# Vacuum fluctuation of the averaged electric field: limits and scaling

## 1. Premises

Take the free electromagnetic field in unbounded empty space, in SI units and the Coulomb gauge. In a periodic box of volume $V$, later made infinite, the transverse electric field is

$$
\hat{\mathbf E}(\mathbf r,t)=i\sum_{\mathbf k,\lambda}\sqrt{\frac{\hbar\omega}{2\varepsilon_0V}}\;\mathbf e_{\mathbf k\lambda}\left[\hat b_{\mathbf k\lambda}e^{i(\mathbf k\cdot\mathbf r-\omega t)}-\hat b^\dagger_{\mathbf k\lambda}e^{-i(\mathbf k\cdot\mathbf r-\omega t)}\right].\tag{1}
$$

Here $\omega=ck$, the two real unit vectors $\mathbf e_{\mathbf k\lambda}$ are perpendicular to $\mathbf k$ and to each other, and $[\hat b_{\mathbf k\lambda},\hat b^\dagger_{\mathbf k'\lambda'}]=\delta_{\mathbf k\mathbf k'}\delta_{\lambda\lambda'}$. The vacuum is annihilated by every $\hat b_{\mathbf k\lambda}$.

The observable is the field averaged over a region of width $a$ with a weight of unit integral:

$$
\bar{\mathbf E}=\int f(\mathbf r)\,\hat{\mathbf E}(\mathbf r,0)\,d^3r,\qquad f(\mathbf r)=\frac{e^{-r^2/a^2}}{\pi^{3/2}a^3}.\tag{2}
$$

Its vacuum mean vanishes, because (1) is linear in $\hat b$ and $\hat b^\dagger$. Its variance is therefore $\sigma_0^2=\langle0|\bar{\mathbf E}^2|0\rangle$, where the square means the sum over the three Cartesian components.

At each **Predict**, write down an answer before reading on.

## 2. Dimensional analysis

> **Predict.** The problem contains $\hbar$, $c$, $\varepsilon_0$ and $a$. By what factor does the root-mean-square field change when $a$ is halved?

The product $\varepsilon_0\sigma_0^2$ is an energy density. From $\hbar$, $c$ and $a$ one can form the energy $\hbar c/a$ and the volume $a^3$. The four quantities admit no dimensionless combination: the dimension of charge forces the power of $\varepsilon_0$ to vanish, then mass that of $\hbar$, time that of $c$, and length that of $a$. Hence, if the variance is finite,

$$
\sigma_0^2=C\,\frac{\hbar c}{\varepsilon_0a^4},
$$

with a pure number $C$ set by the shape of the weight. Halving $a$ multiplies the variance by 16 and the root-mean-square field by 4.

Each further parameter brings one dimensionless group. A largest wavenumber $K$ brings $Ka$, an averaging time $\tau$ brings $c\tau/a$, and a temperature $T$ brings $ak_BT/\hbar c$. We first find $C$ and then vary these groups.

## 3. The coefficient

> **Predict.** What does the average do to a mode whose wavelength is much shorter than $a$?

Inserting (1) in (2) multiplies each mode by the Fourier transform of the weight. This factorises into three Gaussian integrals, and completing the square in each gives

$$
\tilde f(k)=\int f(\mathbf r)\,e^{i\mathbf k\cdot\mathbf r}\,d^3r=e^{-k^2a^2/4}.
$$

Modes with $ka\ll1$ pass with a factor near 1, and modes with $ka\gg1$ are suppressed as a Gaussian.

In the expectation value of $\bar{\mathbf E}^2$, products of different modes vanish. A mode holding $n$ photons contributes through

$$
\langle n|-(\hat b-\hat b^\dagger)^2|n\rangle=2n+1,\tag{3}
$$

which is 1 in the vacuum. With two polarisations and $V^{-1}\sum_{\mathbf k}\to\int d^3k/(2\pi)^3$,

$$
\sigma_0^2=2\int\frac{d^3k}{(2\pi)^3}\,\frac{\hbar ck}{2\varepsilon_0}\,\tilde f(k)^2=\frac{\hbar c}{2\pi^2\varepsilon_0}\int_0^\infty k^3e^{-k^2a^2/2}\,dk.\tag{4}
$$

The substitution $w=k^2a^2/2$ turns the last integral into $(2/a^4)\int_0^\infty we^{-w}dw=2/a^4$. Thus $C=1/\pi^2$:

$$
\boxed{\sigma_0^2=\frac{\hbar c}{\pi^2\varepsilon_0a^4}}\tag{5}
$$

By isotropy each Cartesian component has one third of this variance. Equation (5) is a pure power law with no crossover in $a$. It tends to zero for a large region and diverges as $a^{-4}$ when the region shrinks to a point.

## 4. Which modes carry the variance?

> **Predict.** Keep the modes with $k<K$ and drop the rest. Does the limit $a\to0$ still diverge?

With $\kappa=Ka$, the retained fraction of (5) is

$$
P(\kappa)=\frac12\int_0^\kappa x^3e^{-x^2/2}\,dx=1-\left(1+\frac{\kappa^2}{2}\right)e^{-\kappa^2/2}.\tag{6}
$$

For $\kappa\gg1$ the missing fraction is $\tfrac12\kappa^2e^{-\kappa^2/2}$ to leading order. For $\kappa\ll1$, expanding the Gaussian under the integral gives

$$
P=\frac{\kappa^4}{8}\left(1-\frac{\kappa^2}{3}+\dots\right),\qquad
\sigma_0^2P=\frac{\hbar cK^4}{8\pi^2\varepsilon_0}\left(1-\frac{K^2a^2}{3}+\dots\right).
$$

The width has dropped out of the leading term, so the point limit is finite at fixed $K$. The divergence of (5) comes from the ever shorter waves that a shrinking region admits.

The crossover, defined by $P=1/2$, lies at $\kappa$ = 1.83. The integrand of (4) peaks at $k=\sqrt3/a$. Both measures place the dominant modes at wavenumbers of order $1/a$.

## 5. Comparison with the field in hydrogen

Treat the proton as a fixed classical point charge $e$. In the Coulomb gauge it adds its electrostatic field to the mean and leaves the transverse modes, and hence the variance, unchanged. With $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$, define the Bohr radius $a_0=\hbar/(\alpha m_ec)$, the Hartree energy $E_h=\alpha\hbar c/a_0$, and the atomic field $E_{\rm at}=E_C(a_0)$, where $E_C(r)=e/(4\pi\varepsilon_0r^2)$.

> **Predict.** Is there a length $a$ at which $\sigma_0$ crosses the Coulomb field $E_C(a)$?

There is none, because both scale as $a^{-2}$. Their ratio is

$$
\frac{\sigma_0}{E_C(a)}=\sqrt{\frac{16\,\varepsilon_0\hbar c}{e^2}}=\frac{2}{\sqrt{\pi\alpha}},\tag{7}
$$

which equals 13.2 at every $a$. For $a=a_0$ the numbers are:

| Quantity | Value |
|---|---|
| Width $a_0$ | 0.0529 nm |
| Vacuum field $\sigma_0$ | 6.79 × 10¹² V/m |
| One component, $\sigma_0/\sqrt3$ | 3.92 × 10¹² V/m |
| Atomic field $E_{\rm at}$ | 5.14 × 10¹¹ V/m |
| Photon energy at the spectral peak, $\sqrt3\,\hbar c/a_0$ | 6.46 keV |
| Hartree energy $E_h$ | 27.2 eV |

For a point nucleus of charge $Ze$ the ratio (7) is divided by $Z$. The crossover is thus one in nuclear charge: the Coulomb field at distance $a$ exceeds $\sigma_0$ from $Z$ = 14 upward.

> **Predict.** Equation (7) compares an averaged field with an unaveraged one. If the proton's field is averaged with the same weight, can it exceed $\sigma_0$ close to the proton?

Centre the weight at a distance $r=ua$ from the proton. Averaging is a convolution, so the result is the field of a charge cloud $ef$. By Gauss's law its magnitude is $E_C(a)\,q(u)/u^2$, with the enclosed fraction

$$
q(u)=\frac4{\sqrt\pi}\int_0^u v^2e^{-v^2}dv=\operatorname{erf}u-\frac{2u}{\sqrt\pi}e^{-u^2}.
$$

Expanding the integrand for small $u$, and integrating the tail by parts for large $u$, gives

$$
\frac{q}{u^2}\simeq\frac{4u}{3\sqrt\pi}\left(1-\frac{3u^2}{5}\right)\quad(u\ll1),\qquad
\frac{q}{u^2}\simeq\frac1{u^2}\left(1-\frac{2u}{\sqrt\pi}e^{-u^2}\right)\quad(u\gg1).
$$

The linear rise turns into the inverse-square fall where $uq'-2q=0$. This expression starts at zero, has the derivative $(4/\sqrt\pi)\,u^2(1-2u^2)e^{-u^2}$ and tends to $-2$, so it has a single positive root. The root is $u$ = 0.968, where $q/u^2$ = 0.428. The answer is no: $\sigma_0$ is 30.9 times the largest value of the averaged proton field.

## 6. Averaging over time

The modes with $\hbar\omega<E_h$ have $\kappa<\alpha$ at $a=a_0$. By (6) they carry a fraction 3.54 × 10⁻¹⁰ of the variance. The rest oscillates faster than the atomic frequency $E_h/\hbar$, so we now ask what survives a time average.

> **Predict.** Average also over time, with the weight $e^{-t^2/\tau^2}/(\sqrt\pi\,\tau)$. How do $a$ and $c\tau$ combine?

Each mode acquires the further factor $e^{-\omega^2\tau^2/4}$. Since $\omega=ck$, the two Gaussians merge, and (4) holds with $a$ replaced by

$$
\ell=\sqrt{a^2+c^2\tau^2}.
$$

With $s=c\tau/a$, the vacuum variance becomes

$$
\sigma_\tau^2=\frac{\hbar c}{\pi^2\varepsilon_0\ell^4}=\frac{\sigma_0^2}{(1+s^2)^2}.\tag{8}
$$

The binomial series gives the two regimes:

$$
\sigma_\tau^2=\sigma_0^2\left(1-2s^2+\dots\right)\quad(s\ll1),\qquad
\sigma_\tau^2=\frac{\hbar}{\pi^2\varepsilon_0c^3\tau^4}\left(1-\frac2{s^2}+\dots\right)\quad(s\gg1).
$$

For long times the leading term is independent of $a$. This Gaussian time average therefore makes the variance finite even at a point. The two leading terms cross at $s=1$, where $\tau$ is the light travel time $a/c$ and the variance is one quarter of $\sigma_0^2$. For $a=a_0$ this time is 1.77 × 10⁻¹⁹ s.

> **Predict.** Take $a=a_0$ and the atomic time $\tau=\hbar/E_h$. Which power of $\alpha$ replaces the $\alpha^{-1/2}$ of (7)?

The atomic time is $a_0/(\alpha c)$, or 2.42 × 10⁻¹⁷ s, so $s=1/\alpha$. Equations (7) and (8) give

$$
\frac{\sigma_\tau}{E_{\rm at}}=\frac{2}{\sqrt{\pi\alpha}}\,\frac1{1+s^2}=\frac{2\,\alpha^{3/2}}{\sqrt\pi\,(1+\alpha^2)}.\tag{9}
$$

This ratio is 7.03 × 10⁻⁴, and $\sigma_\tau$ is 3.62 × 10⁸ V/m. The ordering has reversed: the vacuum field is more than ten times the atomic field at an instant, and less than a thousandth of it over the atomic time. The two are equal at

$$
s=\left(\frac{2}{\sqrt{\pi\alpha}}-1\right)^{1/2},
$$

that is, at $s$ = 3.49 or $\tau$ = 6.17 × 10⁻¹⁹ s.

Each plateau of $\sigma_\tau$ ends near the light travel time $a/c$, beyond which the field joins the $\tau^{-2}$ line of the point limit and no longer depends on the width. The figure shows this by plotting the square root of (8) against $\tau$ for $a=a_0$, $a=a_0/10$ and $a\to0$. The curve for $a=a_0$ starts a factor of 13.2 above $E_{\rm at}$ and falls through it well before the atomic time $\hbar/E_h$, where the three curves can no longer be told apart.

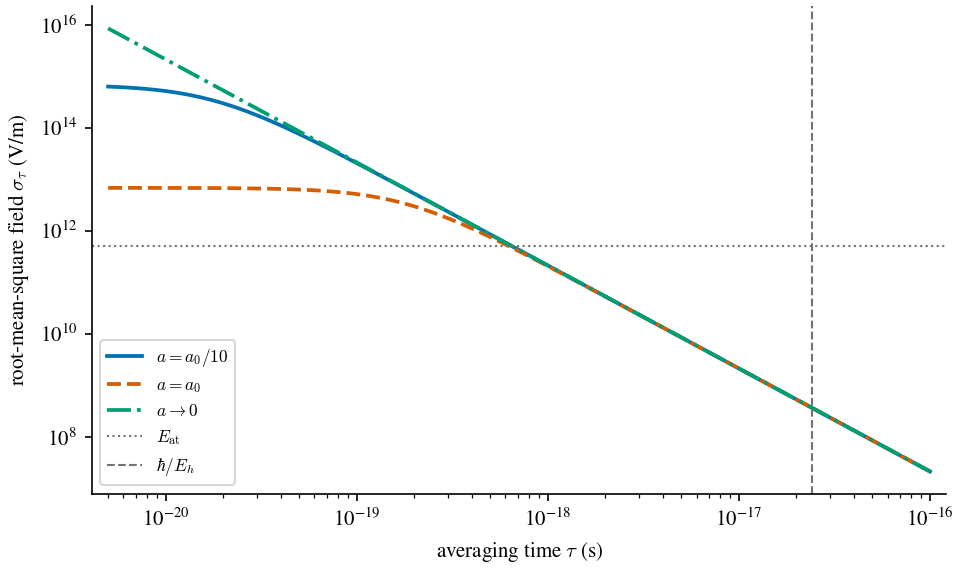

## 7. Finite temperature

Let the free field be in thermal equilibrium at temperature $T$. The mean field still vanishes and the modes remain uncorrelated. The Bose–Einstein occupation $\bar n=1/(e^{\hbar\omega/k_BT}-1)$ turns the factor (3) into $2\bar n+1=\coth(\hbar\omega/2k_BT)$. With $x=k\ell$, the variance is

$$
\sigma_T^2=\sigma_\tau^2\,G(\theta),\qquad
G(\theta)=\frac12\int_0^\infty x^3e^{-x^2/2}\coth\frac{x}{2\theta}\,dx,\qquad
\theta=\frac{\ell k_BT}{\hbar c}.\tag{10}
$$

The group $\theta$ compares the averaging length with the thermal length $\hbar c/k_BT$.

> **Predict.** For $\theta\ll1$, does the leading thermal addition to the variance depend on $\ell$?

Separate the vacuum part and put $x=\theta y$:

$$
G-1=\theta^4\int_0^\infty\frac{y^3e^{-\theta^2y^2/2}}{e^y-1}\,dy.
$$

Expand the Gaussian and use $\int_0^\infty y^m\,dy/(e^y-1)=m!\,\zeta(m+1)$, which equals $\pi^4/15$ for $m=3$ and $8\pi^6/63$ for $m=5$. Then

$$
G=1+\frac{\pi^4}{15}\theta^4-\frac{4\pi^6}{63}\theta^6+\dots\tag{11}
$$

Because $1-w\le e^{-w}\le1$ for $w\ge0$, stopping after the $\theta^4$ term gives an upper bound and stopping after the $\theta^6$ term a lower bound. The leading addition to the variance is

$$
\sigma_\tau^2\,\frac{\pi^4\theta^4}{15}=\frac{\pi^2(k_BT)^4}{15\,\varepsilon_0\hbar^3c^3}.
$$

It is independent of $\ell$, since the occupied modes have $k\ell$ of order $\theta$ and pass through the average with a factor near 1.

> **Predict.** For $\theta\gg1$, Planck's constant cancels from the leading term. Which power of $\ell$ must result?

The energy density must then be built from $k_BT$ and $\ell^3$. To find the coefficient, insert $\coth z=1/z+z/3-\dots$ in (10). The integrals of $x^2e^{-x^2/2}$ and $x^4e^{-x^2/2}$ over $x>0$ are $\sqrt{\pi/2}$ and $3\sqrt{\pi/2}$, so

$$
G=\sqrt{\frac\pi2}\left(\theta+\frac1{4\theta}+\dots\right),\qquad
\sigma_T^2=\frac{2k_BT}{(2\pi)^{3/2}\varepsilon_0\ell^3}\left(1+\frac1{4\theta^2}+\dots\right).\tag{12}
$$

The integrand of (10) increases with $\theta$, so $G$ rises monotonically from 1 without bound. There is thus one crossover at which the thermal and vacuum parts are equal. Solving $G=2$ numerically gives $\theta$ = 1.43.

At 300 K this crossover lies at $\ell$ = 10.9 µm. For $\ell=a_0$ at the same temperature, $\theta$ = 6.93 × 10⁻⁶, and (11) gives a relative thermal addition of 1.50 × 10⁻²⁰. With the atomic time average included, $\ell$ is 7.25 nm and the relative addition is 5.29 × 10⁻¹². For $\ell=a_0$ the free field reaches the crossover at 6.18 × 10⁷ K.

## 8. The four regimes

> **Predict.** Put $\tau=0$ and shrink $a$ at fixed temperature. Which power of $a$ governs the approach to a point?

Combining $\ell^2=a^2(1+s^2)$ with (8), (11) and (12) gives the leading term and first corrections in each corner of the $(s,\theta)$ plane.

| Regime | Leading variance | Relative corrections |
|---|---|---|
| $s\ll1,\ \theta\ll1$ | $\dfrac{\hbar c}{\pi^2\varepsilon_0a^4}$ | $-2s^2+\dfrac{\pi^4\theta^4}{15}$ |
| $s\gg1,\ \theta\ll1$ | $\dfrac{\hbar}{\pi^2\varepsilon_0c^3\tau^4}$ | $-\dfrac2{s^2}+\dfrac{\pi^4\theta^4}{15}$ |
| $s\ll1,\ \theta\gg1$ | $\dfrac{2k_BT}{(2\pi)^{3/2}\varepsilon_0a^3}$ | $-\dfrac{3s^2}{2}+\dfrac1{4\theta^2}$ |
| $s\gg1,\ \theta\gg1$ | $\dfrac{2k_BT}{(2\pi)^{3/2}\varepsilon_0c^3\tau^3}$ | $-\dfrac3{2s^2}+\dfrac1{4\theta^2}$ |

With $\tau=0$ we have $s=0$, and $\theta$ is proportional to $a$. Shrinking the region therefore leads from the third row to the first. At any finite temperature the variance of the instantaneous average approaches (5) and diverges as $a^{-4}$. At fixed $\tau>0$ the length $\ell$ tends to $c\tau$ instead, and the variance stays finite.